\section*{Premises and conventions}

I consider a cantilever whose tip rests on a film that absorbs a train of infrared pulses. Each pulse heats the film, the surface rises, and the rising surface pushes on the tip. I write $z(t)$ for the displacement of the tip and $u(t)$ for the thermal displacement that the surface would have without the tip. Both are counted from the static equilibrium before illumination and are positive away from the substrate. By resonant gain I mean the ratio of the steady ringing amplitude under the pulse train to the ringing amplitude left by one pulse, the energy per pulse being the same in both cases.

\emph{Premise 1: one linear mode.} I represent the contact resonance by a single mode with coordinate $z$, effective mass $m$ and lever stiffness $k_{\mathrm{l}}$. The contact is a linear spring of stiffness $k_{\mathrm{c}}$ that stays engaged, and the losses are a viscous force $-b\dot z$. The four coefficients are positive constants. Newton's second law then reads
\begin{equation}
m\ddot z=-k_{\mathrm{l}}z-k_{\mathrm{c}}(z-u)-b\dot z .
\end{equation}
I divide by $m$ and define
\begin{equation}
\omega_0^2=\frac{k_{\mathrm{l}}+k_{\mathrm{c}}}{m},\qquad
\gamma=\frac{b}{2m},\qquad
\eta=\frac{k_{\mathrm{c}}}{k_{\mathrm{l}}+k_{\mathrm{c}}},\qquad
Q=\frac{\omega_0}{2\gamma},
\end{equation}
which gives
\begin{equation}
\ddot z+2\gamma\dot z+\omega_0^2z=\eta\,\omega_0^2\,u(t).
\label{eq:motion}
\end{equation}
Here $f_0=\omega_0/2\pi$ is the undamped frequency in contact, $Q$ is the quality factor in contact, and $\eta$ is the fraction of a static surface displacement that the tip follows. I require $Q>1/2$, which is the same as $\gamma<\omega_0$.

\emph{Premise 2: identical, additive pulses.} The pulses arrive at the times $0,T,2T,\dots$, and the mode is at rest before the first. One pulse arriving at $t=0$ produces a surface displacement $u_1(t)$ that vanishes for $t<0$. The displacements of successive pulses add:
\begin{equation}
u(t)=\sum_{n\ge0}u_1(t-nT).
\label{eq:train}
\end{equation}

\emph{Premise 3: short expansion.} There are constants $B$ and $\lambda$ such that
\begin{equation}
|u_1(t)|\le B\,e^{-\lambda t}\quad(t\ge0),\qquad \lambda>\gamma .
\label{eq:short}
\end{equation}
The Laplace transform
\begin{equation}
U(p)=\int_0^\infty u_1(t)\,e^{-pt}\,dt
\label{eq:U}
\end{equation}
therefore converges for every complex $p$ with $\mathrm{Re}\,p>-\lambda$.

\section*{A complex amplitude for the mode}

Inserting $z=e^{st}$ in the homogeneous part of Eq.~\eqref{eq:motion} gives $s^2+2\gamma s+\omega_0^2=0$. For $Q>1/2$ the two roots are complex conjugates, and I choose
\begin{equation}
s=-\gamma+i\omega_d,\qquad
\omega_d=\sqrt{\omega_0^2-\gamma^2}=\omega_0\sqrt{1-\frac{1}{4Q^2}} .
\label{eq:root}
\end{equation}
They satisfy $s+s^*=-2\gamma$ and $ss^*=\omega_0^2$. I combine position and velocity in one complex variable with the dimension of length,
\begin{equation}
a=\frac{\dot z-s^*z}{\omega_d}=\frac{\dot z+\gamma z}{\omega_d}+iz,
\qquad z=\mathrm{Im}\,a .
\label{eq:a}
\end{equation}
I differentiate this definition, eliminate $\ddot z$ with Eq.~\eqref{eq:motion}, and use the sum and the product of the roots:
\begin{equation}
\omega_d\dot a=(-2\gamma-s^*)\dot z-\omega_0^2z+\eta\omega_0^2u
=s\,(\dot z-s^*z)+\eta\omega_0^2u .
\end{equation}
The equation of motion has thus become one of first order,
\begin{equation}
\dot a=s\,a+K\,u(t),\qquad K=\frac{\eta\,\omega_0^2}{\omega_d}.
\label{eq:first}
\end{equation}
Without a drive its solution is $a=Ae^{st}$ with a complex constant $A$, so that
\begin{equation}
z(t)=|A|\,e^{-\gamma t}\sin(\omega_dt+\arg A).
\label{eq:free}
\end{equation}
I call a term of this form ringing, and I call $|A|$ its amplitude. Its envelope decays at the rate $\gamma$, and its period is $T_d=2\pi/\omega_d$. The condition $\lambda>\gamma$ of Premise 3 therefore says that the expansion dies away faster than the ringing.

\section*{Response to one pulse}

I multiply Eq.~\eqref{eq:first} by $e^{-st}$ and integrate from the state of rest, $a(0)=0$. For a single pulse this yields
\begin{equation}
a_1(t)=K\int_0^t u_1(t')\,e^{s(t-t')}\,dt' .
\end{equation}
Since $\mathrm{Re}\,s=-\gamma>-\lambda$, the same integral converges when its upper limit is moved to infinity. I may therefore write it as the integral over all positive times minus the integral from $t$ onwards:
\begin{equation}
a_1(t)=A_1e^{st}-r(t),\qquad A_1=K\,U(s),
\label{eq:single}
\end{equation}
\begin{equation}
r(t)=K\int_t^\infty u_1(t')\,e^{s(t-t')}\,dt' .
\end{equation}
The first term in Eq.~\eqref{eq:single} is ringing, and $|A_1|$ is the single-pulse amplitude, referred to the arrival time of the pulse. I take $U(s)\ne0$, so that the pulse does excite the mode and a ratio to $|A_1|$ is defined. The second term is the part of the final ringing that the expansion has not yet delivered at time $t$. With $|e^{s(t-t')}|=e^{\gamma(t'-t)}$ and Eq.~\eqref{eq:short} I bound it by
\begin{equation}
|r(t)|\le KB\int_t^\infty e^{-\lambda t'}e^{\gamma(t'-t)}\,dt'
=\frac{KB}{\lambda-\gamma}\,e^{-\lambda t}.
\label{eq:rbound}
\end{equation}
It thus decays at least as fast as $e^{-\lambda t}$ and leaves the ringing behind.

If I let the duration of the expansion go to zero at fixed area $J=U(0)=\int_0^\infty u_1\,dt$, the factor $e^{-st}$ in Eq.~\eqref{eq:U} tends to one over the pulse and $A_1$ tends to the real number $KJ$. By Eq.~\eqref{eq:a}, a real jump of $a$ leaves the position unchanged and raises the velocity by $\omega_dKJ=\eta\omega_0^2J$. In this limit the pulse is a kick. For the following steps I keep the full $A_1=KU(s)$, so they hold for any pulse shape allowed by Premise 3.

\section*{Response to the train}

Equation~\eqref{eq:first} is linear with constant coefficients, so the response to the drive \eqref{eq:train} is the sum of delayed copies of $a_1$. I look at a time $t=(N-1)T+\xi$ with $0\le\xi<T$, when $N$ pulses have arrived and the latest lies a time $\xi$ in the past. The ages of the pulses are then $\xi+jT$ with $j=0,\dots,N-1$, and Eq.~\eqref{eq:single} gives
\begin{equation}
a=\sum_{j=0}^{N-1}a_1(\xi+jT)=A_N\,e^{s\xi}-R_N(\xi),
\label{eq:sum}
\end{equation}
where
\begin{equation}
A_N=A_1\sum_{j=0}^{N-1}e^{jsT},\qquad
R_N(\xi)=\sum_{j=0}^{N-1}r(\xi+jT).
\end{equation}
I treat the remainder first. Applying Eq.~\eqref{eq:rbound} to each term and extending the resulting geometric series to infinity, I find for every $N$
\begin{equation}
|R_N(\xi)|\le\bar R(\xi)=
\frac{KB\,e^{-\lambda\xi}}{(\lambda-\gamma)\,(1-e^{-\lambda T})}.
\label{eq:Rbound}
\end{equation}
This bound stays finite as $\gamma\to0$ at fixed $\omega_0$, $\eta$, $B$, $\lambda$ and $T$. Any growth of the response without limit at large $Q$ must therefore come from the ringing term.

The sum in $A_N$ is geometric with ratio $e^{sT}$. When I multiply it by $1-e^{sT}$, the intermediate terms cancel in pairs and I obtain
\begin{equation}
A_N=A_1\,\frac{1-e^{NsT}}{1-e^{sT}} .
\label{eq:AN}
\end{equation}
Because $|e^{sT}|=e^{-\gamma T}<1$, the term $e^{NsT}$ vanishes as $N\to\infty$, and the ringing settles at
\begin{equation}
A_\infty=\frac{A_1}{1-e^{sT}} .
\label{eq:Ainf}
\end{equation}
The difference of two solutions of Eq.~\eqref{eq:first} with the same drive decays as $e^{st}$, so the same steady state is reached from any initial position and velocity.

The gain is the modulus of $A_\infty/A_1$. To evaluate it I expand
\begin{equation}
|1-e^{sT}|^2=1-2e^{-\gamma T}\cos\omega_dT+e^{-2\gamma T}
\end{equation}
and substitute $\cos\omega_dT=1-2\sin^2(\omega_dT/2)$. For an arbitrary pulse spacing the result is
\begin{equation}
G(T)=\frac{|A_\infty|}{|A_1|}
=\left[(1-e^{-\gamma T})^2+4e^{-\gamma T}\sin^2\frac{\omega_dT}{2}\right]^{-1/2}.
\label{eq:GT}
\end{equation}
The factor $KU(s)$ has cancelled, and with it the pulse energy, the pulse shape and the coupling $\eta$. Both the single-pulse ringing and the steady ringing carry the factor $e^{s\xi}$ between pulses, so their envelopes are $|A_1|e^{-\gamma\xi}$ and $|A_\infty|e^{-\gamma\xi}$. The ratio of the steady envelope to the single-pulse envelope is therefore $G(T)$ at any common delay $\xi$ after the latest pulse.

\section*{One pulse per period}

The second term in the bracket of Eq.~\eqref{eq:GT} is non-negative. Hence $G(T)\le1/(1-e^{-\gamma T})$, with equality when $T$ is a whole number of ringing periods. One pulse per period means $T=T_d$. The phase factor $e^{i\omega_dT_d}$ is then one, and the ratio of the geometric series is the real number $e^{sT_d}=e^{-\delta}$. The exponent is the logarithmic decrement, which I express through $Q$ with $\gamma=\omega_0/2Q$ and Eq.~\eqref{eq:root}:
\begin{equation}
\delta=\gamma T_d=\frac{2\pi\gamma}{\omega_d}
=\frac{\pi}{\sqrt{Q^2-1/4}} .
\label{eq:delta}
\end{equation}
Equation~\eqref{eq:Ainf} now gives the resonant gain,
\begin{equation}
\boxed{\;G_{\mathrm{r}}=G(T_d)=\frac{1}{1-e^{-\delta}}
=\frac{1}{1-\exp\!\left(-\pi/\sqrt{Q^2-1/4}\,\right)}\;}
\label{eq:Gr}
\end{equation}
under Premises 1 to 3, for any $Q>1/2$. Written as $(1-e^{-\delta})A_\infty=A_1$, this is a balance: the amplitude that damping removes in one period equals the amplitude that one pulse adds in phase.

\section*{Large quality factor}

For large $Q$ the decrement is small. I rewrite Eq.~\eqref{eq:Gr} with a hyperbolic cotangent and use the series $\coth w=1/w+w/3+O(w^3)$:
\begin{equation}
G_{\mathrm{r}}=\frac12+\frac12\coth\frac{\delta}{2}
=\frac1\delta+\frac12+\frac{\delta}{12}+O(\delta^3).
\label{eq:coth}
\end{equation}
The binomial series of the square root in Eq.~\eqref{eq:delta} gives
\begin{equation}
\frac1\delta=\frac Q\pi-\frac{1}{8\pi Q}+O(Q^{-3}),\qquad
\delta=\frac\pi Q+O(Q^{-3}).
\end{equation}
Inserting both in Eq.~\eqref{eq:coth}, I get
\begin{equation}
G_{\mathrm{r}}=\frac Q\pi+\frac12
+\left(\frac{\pi}{12}-\frac{1}{8\pi}\right)\frac1Q+O(Q^{-3}).
\label{eq:large}
\end{equation}
Replacing $\delta$ by $\pi/Q$ in Eq.~\eqref{eq:Gr} defines a simpler form, which I expand with the same series:
\begin{equation}
G_0=\frac{1}{1-e^{-\pi/Q}}
=\frac Q\pi+\frac12+\frac{\pi}{12Q}+O(Q^{-3}).
\label{eq:G0}
\end{equation}
Subtraction shows that $G_0-G_{\mathrm{r}}=1/(8\pi Q)+O(Q^{-3})$, a relative difference of $1/(8Q^2)$ to leading order. For $Q\gg1$ I therefore have
\begin{equation}
G_{\mathrm{r}}\simeq\frac{1}{1-e^{-\pi/Q}}\simeq\frac Q\pi .
\label{eq:limit}
\end{equation}
The last step holds in the sense that the ratio of $G_{\mathrm{r}}$ to $Q/\pi$ tends to one, while by Eq.~\eqref{eq:large} their difference tends to $1/2$.

The quality factor $Q$, the only parameter of the resonant gain, is varied in the figure, where I compare $G_{\mathrm{r}}$ with its two approximations on logarithmic axes and mark the value $Q=150$ of the numerical illustration below. At small $Q$ the ringing dies out between pulses and the gain stays near one, well above $Q/\pi$, whereas at large $Q$ it approaches that line. The form $G_0$ follows the exact gain closely in both regimes.

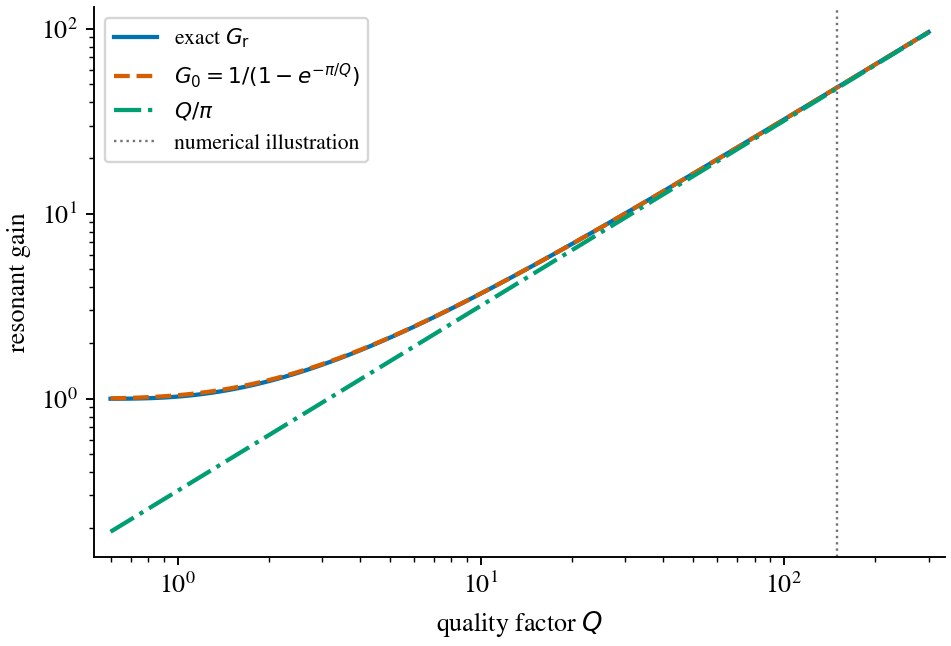

I can trace this half to the instant at which the amplitude is read. Between two pulses the envelope of the steady ringing falls from $G_{\mathrm{r}}|A_1|$ to $G_{\mathrm{r}}e^{-\delta}|A_1|=(G_{\mathrm{r}}-1)|A_1|$. Its mean over the period, in units of $|A_1|$, is
\begin{equation}
\frac{1}{T_d}\int_0^{T_d}G_{\mathrm{r}}\,e^{-\gamma\xi}\,d\xi
=G_{\mathrm{r}}\,\frac{1-e^{-\delta}}{\delta}=\frac1\delta .
\label{eq:mean}
\end{equation}
For large $Q$ the mean envelope is thus $Q/\pi$ single-pulse amplitudes, and the envelope referred to the arrival of a pulse lies half a step above it.

\section*{Build-up and tuning}

At $T=T_d$, dividing Eq.~\eqref{eq:AN} by Eq.~\eqref{eq:Ainf} gives
\begin{equation}
\frac{A_N}{A_\infty}=1-e^{-N\delta}.
\label{eq:build}
\end{equation}
Nine tenths of the steady amplitude are reached at the first integer $N$ with $N\ge(\ln10)/\delta$. For large $Q$ this threshold is $(Q/\pi)\ln10$, so the number of pulses needed grows in proportion to the gain.

To find how closely the repetition rate must match the resonance, I write $T=T_d(1+v\delta/2\pi)$ with a dimensionless detuning $v$. Since $sT_d=2\pi i-\delta$, the exponent becomes
\begin{equation}
sT=2\pi i-\delta\,(1-iv)-\frac{v\delta^2}{2\pi}.
\end{equation}
At fixed $v$ it follows that $1-e^{sT}=\delta(1-iv)+O(\delta^2)$, and therefore
\begin{equation}
\frac{G(T)}{G_{\mathrm{r}}}\longrightarrow\frac{1}{\sqrt{1+v^2}}
\qquad(Q\to\infty).
\end{equation}
The squared gain is halved at $v=\pm1$, where the repetition rates are $1/T=(1\mp\delta/2\pi)/T_d$ to first order in $\delta$. For $Q\gg1$ these two rates are separated by
\begin{equation}
\Delta f=\frac{\delta}{\pi T_d}=\frac\gamma\pi=\frac{f_0}{Q}.
\label{eq:width}
\end{equation}

\section*{The steady state as a Fourier series}

I obtain the steady motion by a second route that makes no use of the geometric series. After infinitely many pulses at spacing $T_d$ the drive is periodic. Integrating the sum of shifted pulses over one period amounts to integrating one pulse over all times, so the Fourier coefficient of $e^{i\ell\omega_dt}$ in $u$ is $U(i\ell\omega_d)/T_d$ for each integer $\ell$. Solving Eq.~\eqref{eq:motion} for each harmonic and adding the results, I find
\begin{equation}
z(\xi)=\frac{\eta\omega_0^2}{T_d}\sum_{\ell=-\infty}^{\infty}
\frac{U(i\ell\omega_d)\,e^{i\ell\omega_d\xi}}
{\omega_0^2-\ell^2\omega_d^2+2i\gamma\ell\omega_d}.
\label{eq:fourier}
\end{equation}
By Eqs.~\eqref{eq:sum} and \eqref{eq:Rbound} this must equal $\mathrm{Im}(G_{\mathrm{r}}A_1e^{s\xi})$ to within $\bar R(\xi)$. A quarter period after a pulse I have $e^{s\xi}=ie^{-\delta/4}$, so the ringing term there is
\begin{equation}
z_{\mathrm{ring}}(T_d/4)=G_{\mathrm{r}}\,e^{-\delta/4}\,\mathrm{Re}\,A_1 .
\label{eq:quarter}
\end{equation}

\section*{The pulse delivered by a film}

To turn the gain into a displacement I need $U(s)$, and for that I add a thermal model.

\emph{Premise 4: a uniform film on a heat sink.} The film occupies $0\le x\le d$, is laterally uniform, and has constant thermal conductivity $\kappa$ and heat capacity per volume $C$. The substrate holds the plane $x=0$ at its initial temperature, and no heat crosses the surface $x=d$. A pulse of fluence $\Phi$ deposits the energy density $\mu\Phi$ instantaneously and uniformly, where $\mu$ is the absorption coefficient at the laser wavenumber. The surface follows the temperature rise $\theta(x,t)$ without delay, as $u_1=\beta\int_0^d\theta\,dx$, where $\beta$ is the thickness expansion coefficient of the supported film.

With the diffusivity $D=\kappa/C$, Fourier's law and energy conservation give
\begin{equation}
\partial_t\theta=D\,\partial_x^2\theta,\qquad
\theta(0,t)=0,\qquad \partial_x\theta(d,t)=0,
\label{eq:heat}
\end{equation}
with the initial value $\theta_0=\mu\Phi/C$. The functions $\sin(n\pi x/2d)$ with odd $n$ satisfy both boundary conditions, and a constant has the coefficients $4/n\pi$ in this orthogonal set. Hence
\begin{equation}
\theta=\theta_0\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}
\sin\frac{n\pi x}{2d}\,e^{-n^2t/\tau},\qquad
\tau=\frac{4d^2}{\pi^2D}.
\end{equation}
Each sine integrates over the film to $2d/n\pi$, so
\begin{equation}
u_1(t)=u_0\sum_{n\ \mathrm{odd}}\frac{8}{\pi^2n^2}\,e^{-n^2t/\tau},
\qquad u_0=\beta\theta_0d .
\end{equation}
The weights $8/\pi^2n^2$ are positive and sum to one, which implies $0\le u_1\le u_0e^{-t/\tau}$. Premise 3 is thus fulfilled with $B=u_0$ and $\lambda=1/\tau$, provided that $\gamma\tau<1$.

For a closed form of $U$ I take the Laplace transform $\Theta(x)$ of the temperature. Equation~\eqref{eq:heat} becomes $D\Theta''=p\Theta-\theta_0$, and the solution that meets both boundary conditions is
\begin{equation}
\Theta(x)=\frac{\theta_0}{p}\left[1-\frac{\cosh\bigl(y(1-x/d)\bigr)}{\cosh y}\right],
\qquad y=d\sqrt{\frac pD}=\frac\pi2\sqrt{p\tau}.
\end{equation}
Integrating over the thickness and multiplying by $\beta$, I obtain
\begin{equation}
U(p)=\frac{u_0}{p}\left(1-\frac{\tanh y}{y}\right).
\label{eq:Ufilm}
\end{equation}
This is even in $y$, so either branch of the square root gives the same value. The series $\tanh y=y-y^3/3+2y^5/15+O(y^7)$, together with $|s|=\omega_0$, yields
\begin{equation}
U(s)=J\left[1-\frac{\pi^2}{10}\,s\tau+O(\omega_0^2\tau^2)\right],\qquad
J=\frac{u_0d^2}{3D}=\frac{\beta\mu\Phi d^3}{3\kappa}.
\end{equation}
The film therefore acts as a kick when $\omega_0\tau\ll1$. With one pulse per period the steady amplitude is
\begin{equation}
|A_\infty|=G_{\mathrm{r}}K\,|U(s)|\simeq
\frac Q\pi\,\eta\,\omega_0\,\frac{\beta\mu\Phi d^3}{3\kappa},
\label{eq:final}
\end{equation}
where the equality rests on Premises 1 to 4 and the last form requires in addition $Q\gg1$ and $\omega_0\tau\ll1$. The amplitude is proportional to $\mu$, whereas $G_{\mathrm{r}}$ does not contain $\mu$. At fixed $Q$ and with $T=T_d$, the resonance thus multiplies every point of an absorption spectrum by the same factor.

\section*{Numerical illustration}

I take a model organosilicate low-$k$ film, illuminated in its Si--O band with a fluence of $\Phi=1$~mJ/cm$^2$ per pulse and probed by a contact resonance with $Q=150$. For the mode I assume $f_0=200$~kHz and $\eta=0.8$. For the film I assume $d=200$~nm, $\kappa=0.3$~W/(m\,K), $C=1.2$~J/(cm$^3$\,K), $\beta=20$~ppm/K and, at the band, $\mu=5000$~cm$^{-1}$. The times, frequencies and displacements below belong to this model, while the resonant gain follows from $Q$ alone.

Equation~\eqref{eq:delta} gives $\delta=0.020944$, so the ringing loses $2.07$\,\% of its amplitude in each period of $T_d=5.00$~$\mu$s. The gain \eqref{eq:Gr} and its two approximations \eqref{eq:limit} are
\begin{equation}
G_{\mathrm{r}}=48.2480,\qquad
G_0=48.2482,\qquad
\frac Q\pi=47.7465.
\end{equation}
The form $G_0$ lies above $G_{\mathrm{r}}$ by $5.5$~ppm, and $Q/\pi$ lies below it by $1.04$\,\%.

Each pulse warms the film by $\theta_0=4.17$~K and lifts its surface by $u_0=16.7$~pm. The diffusivity is $D=0.250$~mm$^2$/s and the cooling time is $\tau=64.8$~ns. This makes $\omega_0\tau=0.0815$, and since $\gamma<\omega_0$ the condition $\gamma\tau<1$ is met. Equations~\eqref{eq:single}, \eqref{eq:Ufilm} and \eqref{eq:final} then give
\begin{equation}
|A_1|=0.891\ \mathrm{pm},\qquad
|A_\infty|=43.0\ \mathrm{pm},
\end{equation}
and the limiting form in Eq.~\eqref{eq:final} gives $42.7$~pm. One pulse leaves a ringing smaller than the surface displacement $u_0$, whereas the train builds it up to $2.58$ times $u_0$.

The remainder bound \eqref{eq:Rbound} is $2.53$\,\% of $|A_\infty|$ at the arrival of a pulse and less than a millionth of it a quarter period later. At that later instant Eq.~\eqref{eq:quarter} gives a tip displacement of $42.62$~pm. The Fourier series \eqref{eq:fourier}, summed over $|\ell|\le60$, gives $42.62$~pm, in agreement with it.

By Eq.~\eqref{eq:build}, nine tenths of the steady amplitude are reached with pulse number $110$, which arrives $0.545$~ms after the first. The tuning width \eqref{eq:width} is $\Delta f=1.33$~kHz. If the repetition rate is set $1$\,\% above $1/T_d$, Eq.~\eqref{eq:GT} gives a gain of $15.4$ in place of the resonant value $48.2$.